Clearing a deep trench in a thick resist

Problem

A chemically amplified resist film of thickness H = 60 µm is developed in 0.26 N TMAH. Each formula unit supplies one hydroxide ion, so the base concentration at the trench mouth is c₀ = 260 mol/m³. The exposed column dissolves downwards from the film surface, leaving a straight-walled trench of depth h(t), with h(0) = 0.

Treat this as a model system with three assumed parameters:

• dissolution coefficient k = 8 × 10⁻⁹ m⁴/(mol s)
• base consumed per volume of dissolved resist s = 5000 mol/m³
• diffusion coefficient of the base in the trench D = 5 × 10⁻¹⁰ m²/s

The floor recedes at dh/dt = k c_s, where c_s is the base concentration at the floor. The walls neither dissolve nor consume base, the liquid in the trench is at rest, and the mouth stays at c₀. Base moves by diffusion alone, and c₀ ≪ s.

Find (a) the law for h(t), (b) the time to clear the film, (c) the depth at which linear growth gives way to square-root growth, and (d) the depth reached at half the clearing time.

Solution

Step 1. Balance the base at the floor.

Pause and predict: as the trench deepens, does c_s stay at c₀?

It falls, because base consumed at the floor must be replaced through a longer path. In the quasi-steady state the concentration varies linearly from c₀ at the mouth to c_s at the floor, so the downward flux is D(c₀ − c_s)/h. This flux supplies the reaction, s dh/dt, and fills the newly opened volume, c_s dh/dt. Since c_s ≤ c₀ ≪ s, drop the second term:

D(c₀ − c_s)/h = s k c_s

c_s = c₀/(1 + x), with x = k s h/D

The number x compares the diffusion resistance with the surface resistance. Its units cancel: [m⁴/(mol s)] [mol/m³] [m] / [m²/s] = 1.

Now check the quasi-steady premise. Diffusion across the trench takes a time of order h²/D, while the depth changes over a time h/(dh/dt). Their ratio is

(h/D) dh/dt = (c₀/s) x/(1 + x) < c₀/s = 0.0520

The same condition, c₀ ≪ s, therefore supports both simplifications.

Step 2. Integrate the rate.

Pause and predict: which power of h will the diffusion resistance contribute?

Put c_s into the rate law and separate the variables:

(1 + k s h/D) dh = k c₀ dt

Integration from h = 0 at t = 0 gives answer (a):

h + k s h²/(2D) = k c₀ t

The resistance grows as h, so its integral contributes h².

Step 3. Find the clearing time.

Set h = H and divide by k c₀:

t_c = H/(k c₀) + s H²/(2 D c₀)

The initial rate is k c₀ = 2.08 µm/s. The two terms are

H/(k c₀) = 28.8 s
s H²/(2 D c₀) = 69.2 s

Answer (b) is their sum, t_c = 98.1 s.

Pause and predict: which term would a larger k shorten?

It would shorten the first term; the second does not contain k.

Step 4. Locate the crossover.

The linear and quadratic terms in h are equal when

h_x = 2D/(k s) = 25 µm

This is answer (c). For h ≪ h_x the law becomes h ≈ k c₀ t. For h ≫ h_x it becomes h ≈ √(2 D c₀ t/s).

The two limiting laws cross at the depth h_x, and the full law runs below both, approaching the linear one at early times and bending towards the square-root one later. The plot shows depth against time on logarithmic axes, almost to clearing, with c₀ = 260 mol/m³ and the assumed values of k, s and D held fixed. The limiting laws meet at 12.0 s, but the trench itself reaches h_x only at 24.0 s.

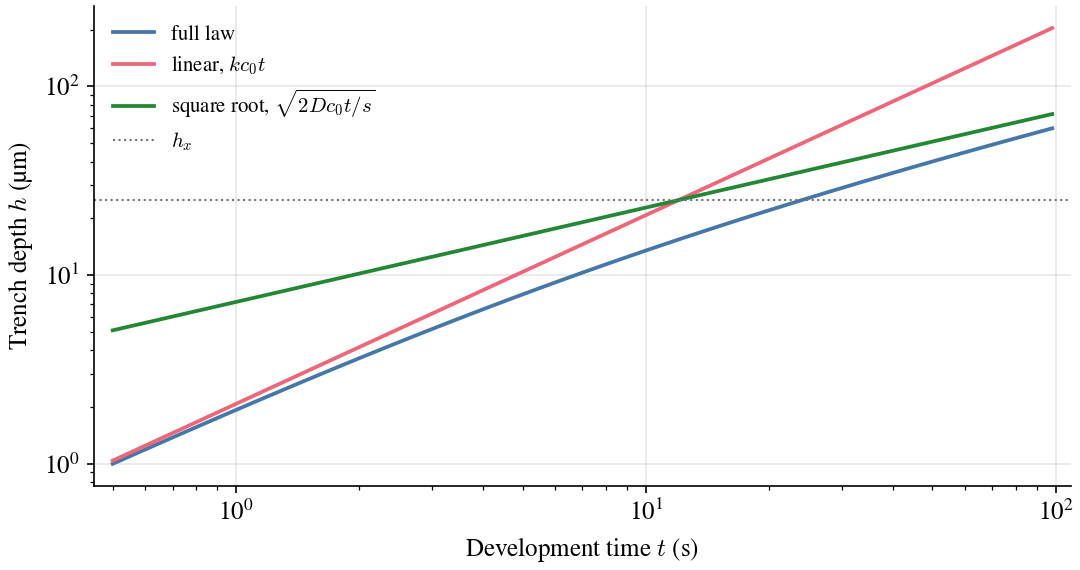

The change is gradual. The local growth exponent, obtained by differentiating the law, is

d ln h/d ln t = (1 + x/2)/(1 + x)

It starts at 1 and tends to 1/2. At the bottom of this film x = 4.80, so the exponent is 0.586. The floor concentration has fallen to 44.8 mol/m³ and the rate to 0.359 µm/s.

Step 5. Find the depth at half time.

Pause and predict: at t_c/2, is the trench shallower or deeper than H/2?

The rate falls throughout development, so the first half of the time removes more than half of the film. To find the depth, take the positive root of the quadratic:

h(t) = [D/(k s)] [√(1 + 2 k² s c₀ t/D) − 1]

The prefactor is D/(k s) = 12.5 µm. At t = t_c/2 = 49.0 s, the dimensionless term 2 k² s c₀ t/D is 16.3. Hence answer (d) is

h(t_c/2) = 39.5 µm

The remaining 20.5 µm takes the other half of the time.